## Row banding from supply ripple through double sampling

A sinusoidal ripple on the pixel supply adds the same error to all pixels of a row, and this error can differ from row to row. Let the ripple have amplitude $A$ and frequency $f$, let it reach the sampled node with gain $p$, and let each row be sampled twice at spacing $T$, with rows following each other at the row time $T_r$. The row offsets then form a sampled cosine of amplitude

$$D = 2pA\,|\sin(\pi f T)| ,$$

whose frequency along the rows is $fT_r$ folded into the interval from 0 to $1/2$ cycle per row. The derivation below also establishes how $D$ is related to the largest row offset and to the root-mean-square offset in an image.

### Premises and conventions

1. **Ripple.** The supply voltage is a constant plus $A\cos(2\pi f t+\varphi_0)$, with $A>0$ and $f>0$.

2. **Coupling.** The path from the supply to the sampled node is linear and time-invariant, is in its steady state, and is the same for all columns. At frequency $f$ its gain has modulus $p>0$. Its phase shift is added to $\varphi_0$, and the sum is called $\varphi$. The ripple voltage at the sampled node is therefore
$$w(t)=pA\cos(2\pi f t+\varphi).$$

3. **Timing.** Rows are numbered $n=0,1,\dots,N-1$. All columns of row $n$ are sampled together, first at $t_n=nT_r$ and then at $t_n+T$, with $0<T<T_r$. Each sample holds the voltage at one instant.

4. **Subtraction.** The output is the second sample minus the first, with unit gain. The ripple adds linearly to the other voltages at the node.

By premise 4, the output of the pixel in row $n$ and column $j$ is
$$y_{n,j}=s_{n,j}+d_n,\qquad d_n=w(t_n+T)-w(t_n),$$
where $s_{n,j}$ is the output without ripple. The term $d_n$ carries no column index, because the coupling and the sampling instants are common to the columns. It is a row offset. Reversing the order of subtraction changes the sign of $d_n$ and leaves its amplitude and frequency unchanged.

### The difference of two samples

Define the ripple phase at the first sample of row $n$ as
$$\theta_n=2\pi fT_r\,n+\varphi .$$
During the gap $T$ the phase advances by $2\pi fT$, so
$$d_n=pA\left[\cos(\theta_n+2\pi fT)-\cos\theta_n\right].$$

The identity
$$\cos a-\cos b=-2\sin\frac{a+b}{2}\,\sin\frac{a-b}{2}$$
applies with $a=\theta_n+2\pi fT$ and $b=\theta_n$. The half-sum is $\theta_n+\pi fT$ and the half-difference is $\pi fT$. Hence
$$d_n=-2pA\sin(\pi fT)\,\sin(\theta_n+\pi fT).$$

The first sine depends on the gap and is common to all rows. The second depends on the row number. Since $-\sin x=\cos(x+\pi/2)$, the result can be written as
$$d_n=D\cos(2\pi fT_r\,n+\psi),\qquad D=2pA\,|\sin(\pi fT)|,$$
with
$$\psi=\varphi+\pi fT+\frac{\pi}{2}$$
if $\sin(\pi fT)\ge 0$. If $\sin(\pi fT)<0$, a further $\pi$ is added to $\psi$ to absorb the minus sign.

Two consequences follow from the factor $|\sin(\pi fT)|$:

- If $fT$ is an integer, the two samples see the same ripple voltage and $D=0$.
- If $fT$ is an integer plus $1/2$, the two samples see opposite ripple voltages and $D=2pA$.

A single sample per row would carry a ripple of amplitude $pA$. Double sampling multiplies this amplitude by $2|\sin(\pi fT)|$. For $0<fT\le 1/2$ this factor is below 1 when $fT<1/6$ and above 1 when $fT>1/6$, because $\sin(\pi/6)=1/2$ and the sine rises over this interval. The subtraction thus attenuates slow ripple and amplifies ripple whose half-period is close to the gap.

### Slow ripple

For $x>0$, integrating $\cos u\le 1$ from 0 to $x$ gives $\sin x\le x$. Integrating this inequality gives $1-\cos x\le x^2/2$, and integrating once more gives $\sin x\ge x-x^3/6$. Division by $x$ yields
$$0\le 1-\frac{\sin x}{x}\le\frac{x^2}{6}.$$

With $x=\pi fT$ and $fT\le 1$, so that the sine is not negative, the amplitude obeys
$$D=2\pi fT\,pA\,(1-\epsilon),\qquad 0\le\epsilon\le\frac{(\pi fT)^2}{6}.$$
The leading term is the gap $T$ multiplied by the largest slope $2\pi f\,pA$ of the coupled ripple. In this limit the amplitude $D$ is proportional to the gap and, for fixed $pA$, to the ripple frequency.

### Folding the band frequency

The row number is an integer, so the number of ripple cycles per row,
$$F=fT_r,$$
sets the band frequency only through its distance from the nearest integer. To show this, let
$$m=\left\lfloor F+\tfrac12\right\rfloor,\qquad \delta=F-m .$$
The definition of the floor gives $-1/2\le\delta<1/2$. Since $mn$ is an integer,
$$\cos(2\pi Fn+\psi)=\cos(2\pi\delta n+\psi+2\pi mn)=\cos(2\pi\delta n+\psi).$$

If $\delta$ is negative, the evenness of the cosine gives
$$\cos(2\pi\delta n+\psi)=\cos(2\pi|\delta|n-\psi).$$
Both cases are contained in
$$d_n=D\cos(2\pi\nu n+\chi),\qquad \nu=\left|fT_r-\left\lfloor fT_r+\tfrac12\right\rfloor\right|,$$
where $\chi=\psi$ for $\delta\ge 0$ and $\chi=-\psi$ for $\delta<0$. The band frequency $\nu$ lies between 0 and $1/2$ cycle per row.

The value of $\nu$ in this interval is unique for a sequence that is not identically zero. Adding the cosines for rows $n+1$ and $n-1$ gives
$$d_{n+1}+d_{n-1}=2\cos(2\pi\nu)\,d_n .$$
At a row with $d_n\ne 0$, this relation fixes $\cos(2\pi\nu)$. The cosine decreases strictly as $\nu$ goes from 0 to $1/2$, so it fixes $\nu$ as well.

For $\nu>0$ the phase of the pattern advances by $2\pi$ over
$$P=\frac1\nu$$
rows, which is the band period. For $\nu=0$ all rows carry the same offset $D\cos\chi$, and the image is shifted as a whole without bands. For $\nu=1/2$ the offsets are $(-1)^nD\cos\chi$, so adjacent rows alternate in sign and the size of the alternation depends on the ripple phase.

The gap and the row time play separate roles. The gap $T$ sets the amplitude through $fT$, and the row time $T_r$ sets the band frequency through $fT_r$.

### Largest offset in the image

The cosine bounds the offsets by $|d_n|\le D$. A lower bound on the extremes follows from the spacing of the phases. Successive rows have phases $2\pi\nu n+\chi$ separated by $2\pi\nu$. Suppose that
$$(N-1)\nu\ge 1,$$
so that the phases span an interval of length at least $2\pi$. This interval contains an even and an odd multiple of $\pi$. Each of them lies between two neighbouring row phases or coincides with one, so some row phase is within $\pi\nu$ of it. As $\pi\nu\le\pi/2$, the cosine at the row near the even multiple is at least $\cos(\pi\nu)$, and at the row near the odd multiple it is at most $-\cos(\pi\nu)$. The peak-to-peak row offset therefore satisfies
$$2D\cos(\pi\nu)\le \max_n d_n-\min_n d_n\le 2D .$$

### Root-mean-square offset

Using $\cos^2x=(1+\cos 2x)/2$, the mean square over the rows is
$$\frac1N\sum_{n=0}^{N-1}d_n^2=\frac{D^2}{2}\left[1+\frac1N\sum_{n=0}^{N-1}\cos(4\pi\nu n+2\chi)\right].$$

To evaluate the remaining sum for $0<\nu<1/2$, multiply it by $2\sin(2\pi\nu)$. Each term becomes a difference of sines,
$$2\sin(2\pi\nu)\cos(4\pi\nu n+2\chi)=\sin\!\left(4\pi\nu(n+\tfrac12)+2\chi\right)-\sin\!\left(4\pi\nu(n-\tfrac12)+2\chi\right).$$
Neighbouring terms cancel in the sum. The two end terms combine into a product, and division by $2\sin(2\pi\nu)$ gives
$$\sum_{n=0}^{N-1}\cos(4\pi\nu n+2\chi)=\frac{\sin(2\pi N\nu)}{\sin(2\pi\nu)}\cos\!\left(2\pi\nu(N-1)+2\chi\right).$$

If $2N\nu$ is an integer, the image contains a whole number of half band periods. Then $\sin(2\pi N\nu)=0$, and the root-mean-square offset is
$$d_{\mathrm{rms}}=\frac{D}{\sqrt2}$$
for every ripple phase. This value is taken about zero. It includes the mean offset of the image, which need not vanish when the number of half periods is odd.

### From frame to frame

Let frames start at intervals $T_f$. Row $n$ of frame $k$ is first sampled at $kT_f+nT_r$, so its offset is
$$d_n^{(k)}=D\cos(2\pi fT_r\,n+\psi+2\pi fT_f\,k).$$
The bands keep their amplitude and frequency, and their phase advances by $2\pi fT_f$ per frame. The average of two consecutive frames follows from the sum formula for cosines:
$$\frac{d_n^{(k)}+d_n^{(k+1)}}{2}=D\cos(\pi fT_f)\cos\!\left(2\pi fT_r\,n+\psi+2\pi fT_f\,k+\pi fT_f\right).$$
The averaged bands have amplitude $D|\cos(\pi fT_f)|$. They vanish if $fT_f$ is an integer plus $1/2$, and they keep the full amplitude if $fT_f$ is an integer.

### Numerical illustration

Consider a model silicon image sensor with a ripple frequency $f$ of 100 Hz, a sampling gap $T$ of 4 µs and a row time $T_r$ of 15 µs. The ripple amplitude $A$ is assumed to be 0.05 V and the coupling gain $p$ is assumed to be 0.2. The image is assumed to have 1000 rows, and each frame is assumed to start one row time after the start of the last row of the preceding frame, so that $T_f=NT_r$.

**Amplitude.** The gap covers $fT=$ 4.00 × 10⁻⁴ ripple cycles. The amplitude of the coupled ripple is $pA=$ 0.0100 V, and double sampling multiplies it by $2|\sin(\pi fT)|=$ 0.00251. The amplitude of the row offsets is
$$D=2pA\,|\sin(\pi fT)|,$$
which equals 2.51 × 10⁻⁵ V. The slow-ripple form $2\pi fT\,pA$ exceeds this by a fraction of at most 2.6 × 10⁻⁷ of its own value.

Ripple frequency $f$ is varied in the plot of the row-offset amplitude $D$ and its slow-ripple form, with the gap held at $T=$ 4 µs and the coupled amplitude at $pA=$ 0.0100 V. At low frequency the two curves coincide and lie far below the amplitude $pA$ of a single sample, which $D$ reaches at $fT=1/6$, or 4.17 × 10⁴ Hz. Beyond this frequency double sampling amplifies the ripple until $D$ passes its maximum $2pA$ at $fT=1/2$ and falls again, while the slow-ripple form keeps rising.

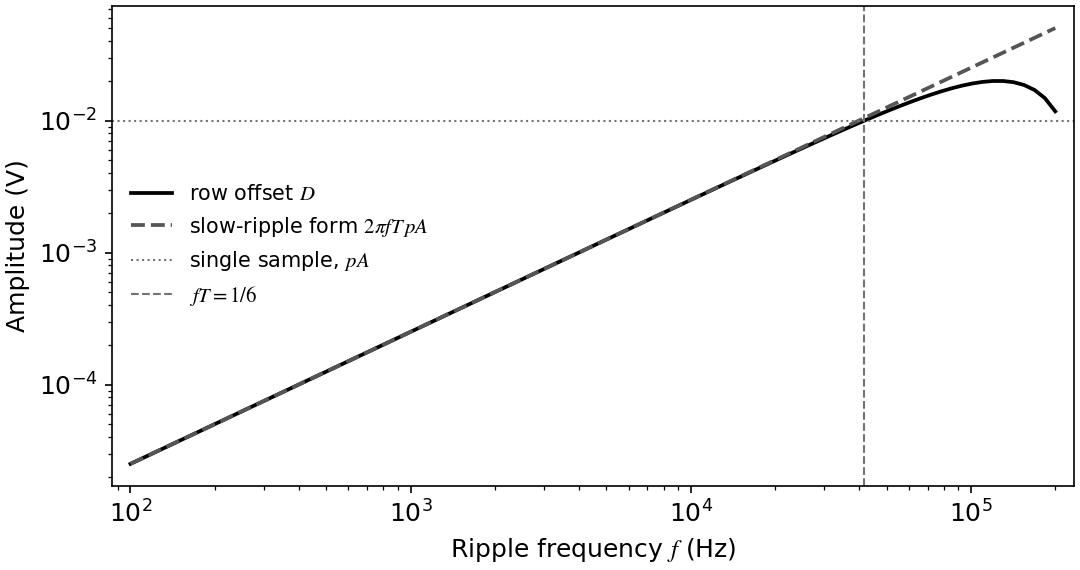

**Band frequency.** The product $fT_r$ is 0.00150 cycle per row. Its nearest integer is 0, so folding leaves it unchanged and $\nu=$ 0.00150 cycle per row. The band period is 667 rows, and the image contains $N\nu=$ 1.5 periods.

**Size in the image.** The condition $(N-1)\nu\ge1$ is met. The peak-to-peak row offset is therefore at most $2D=$ 5.03 × 10⁻⁵ V, and it falls short of this value by a fraction of at most $1-\cos(\pi\nu)=$ 1.1 × 10⁻⁵. The number of half periods in the image is an integer, so the root-mean-square offset about zero is $D/\sqrt2=$ 1.78 × 10⁻⁵ V.

**Successive frames.** The frame interval covers $fT_f=$ 1.5 ripple cycles, an integer plus $1/2$. The bands change sign from each frame to the next, and the average of two consecutive frames contains no row offset from this ripple.